## Appendix: Surface generation in hole collection at the etch front

**The assumption and its place.** Let $x$ run from the illuminated back face ($x=0$) to the etch front ($x=d$) of an n-type silicon wafer, with fluxes positive toward the front. The excess hole density $p$ obeys steady, one-dimensional, field-free diffusion with uniform diffusivity $D$, linear recombination and diffusion length $L$. The front collects perfectly, so $p(d)=0$.

If every hole is generated at the back face, the generated flux $G$ enters through the boundary condition

$$G = S\,p(0) - D\,p'(0), \qquad D\,p'' = \frac{D}{L^2}\,p ,$$

where $S$ is the surface recombination velocity. The solution is $p = \dfrac{GL}{D\Delta}\sinh\dfrac{d-x}{L}$, and the flux at the front, $J_0=-D\,p'(d)$, is

$$J_0 = \frac{G}{\Delta}, \qquad \Delta = \cosh\frac{d}{L} + \frac{SL}{D}\sinh\frac{d}{L}.$$

**Dropping it.** Let the light instead be absorbed with coefficient $\alpha$, in a single pass and with one hole per absorbed photon. Now $G$ is the photon flux entering the wafer, and the source moves from the boundary into the bulk:

$$D\,p'' - \frac{D}{L^2}\,p = -\alpha G\,e^{-\alpha x}, \qquad D\,p'(0) = S\,p(0), \qquad p(d)=0 .$$

Define the function

$$\eta(x) = \frac{1}{\Delta}\left[\cosh\frac{x}{L} + \frac{SL}{D}\sinh\frac{x}{L}\right].$$

It satisfies $\eta''=\eta/L^2$, $D\,\eta'(0)=S\,\eta(0)$ and $\eta(d)=1$. Multiply the diffusion equation by $\eta$ and integrate by parts twice. The boundary terms at $x=0$ cancel, which leaves

$$J = -D\,p'(d) = G\int_0^d \alpha e^{-\alpha x}\,\eta(x)\,dx .$$

Thus $\eta(x)$ is the collection probability of a hole born at depth $x$. Surface generation instead gives the whole generated flux $G$ the collection probability $\eta(0)=1/\Delta$.

**The first correction.** Integrating this expression by parts twice and using $\eta''=\eta/L^2$ gives, for $\alpha L\neq 1$,

$$\frac{J}{G}\left(1-\frac{1}{\alpha^2L^2}\right) = \frac{1}{\Delta}\left(1+\frac{S}{\alpha D}\right) - e^{-\alpha d}\left[1+\frac{\eta'(d)}{\alpha}\right].$$

As $\alpha\to\infty$ with the other parameters fixed, the last term vanishes faster than any power of $1/\alpha$. Hence

$$J = J_0\left[1+\frac{S}{\alpha D}+O(\alpha^{-2})\right].$$

The relative correction is positive for $S>0$ and contains neither $d$ nor $L$. It comes from the slope $\eta'(0)/\eta(0)=S/D$ multiplied by the mean generation depth $1/\alpha$ of a thick absorber. For $S=0$ it vanishes, and the leading correction becomes $1/(\alpha L)^2$.

**Size for the wafer.** Take $d=$ 500 µm, equal to the wafer thickness, and $L=$ 1 mm. The model further assumes $D=$ 12 cm²/s, $S=$ 100 cm/s and $\alpha=$ 1000 cm⁻¹.

| Quantity | Value |
|---|---|
| $J_0/G$, surface generation | 0.6403 |
| $J/G$, distributed generation | 0.6457 |
| First relative correction, $S/(\alpha D)$ | 0.833 % |
| Full relative change, $J/J_0-1$ | 0.843 % |

In this model, surface generation therefore underestimates the collected hole flux, and the first correction supplies most of the difference.

With weak absorption the collected flux lies below the surface-generation value and far below the first-order estimate; as $\alpha$ grows it rises above $J_0$, passes through a maximum and then falls back toward $J_0$ almost together with that estimate. The curves show $J/G$ against $\alpha$, with $d=$ 500 µm, $L=$ 1 mm, $D=$ 12 cm²/s and $S=$ 100 cm/s held fixed.

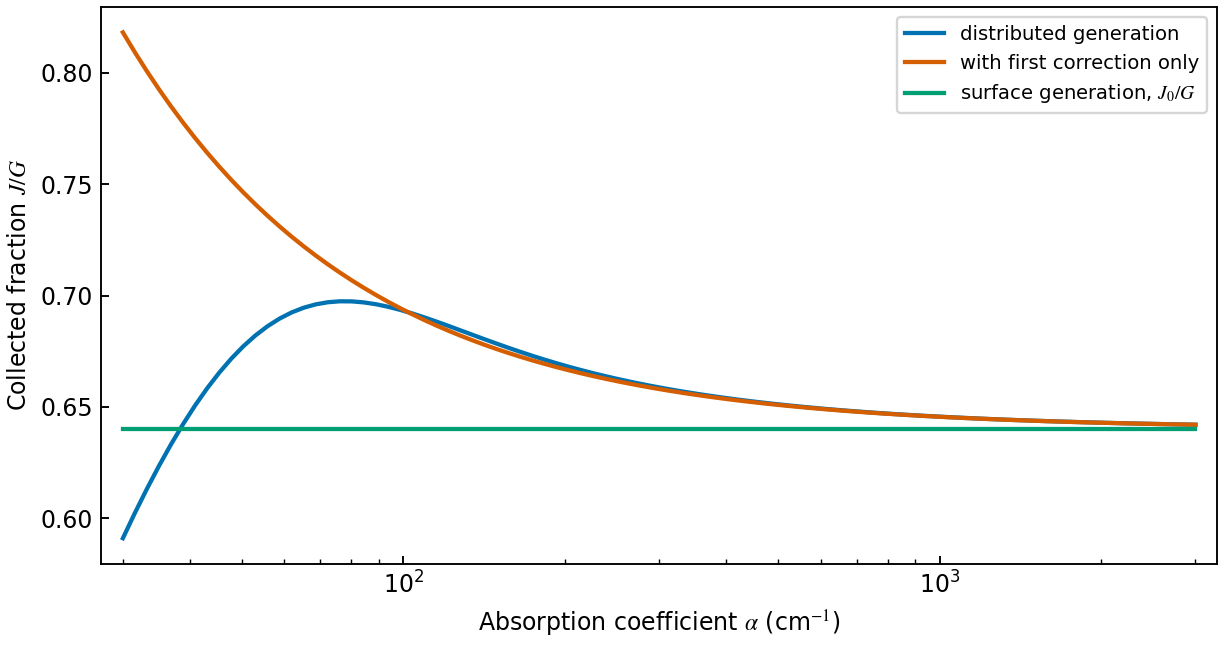

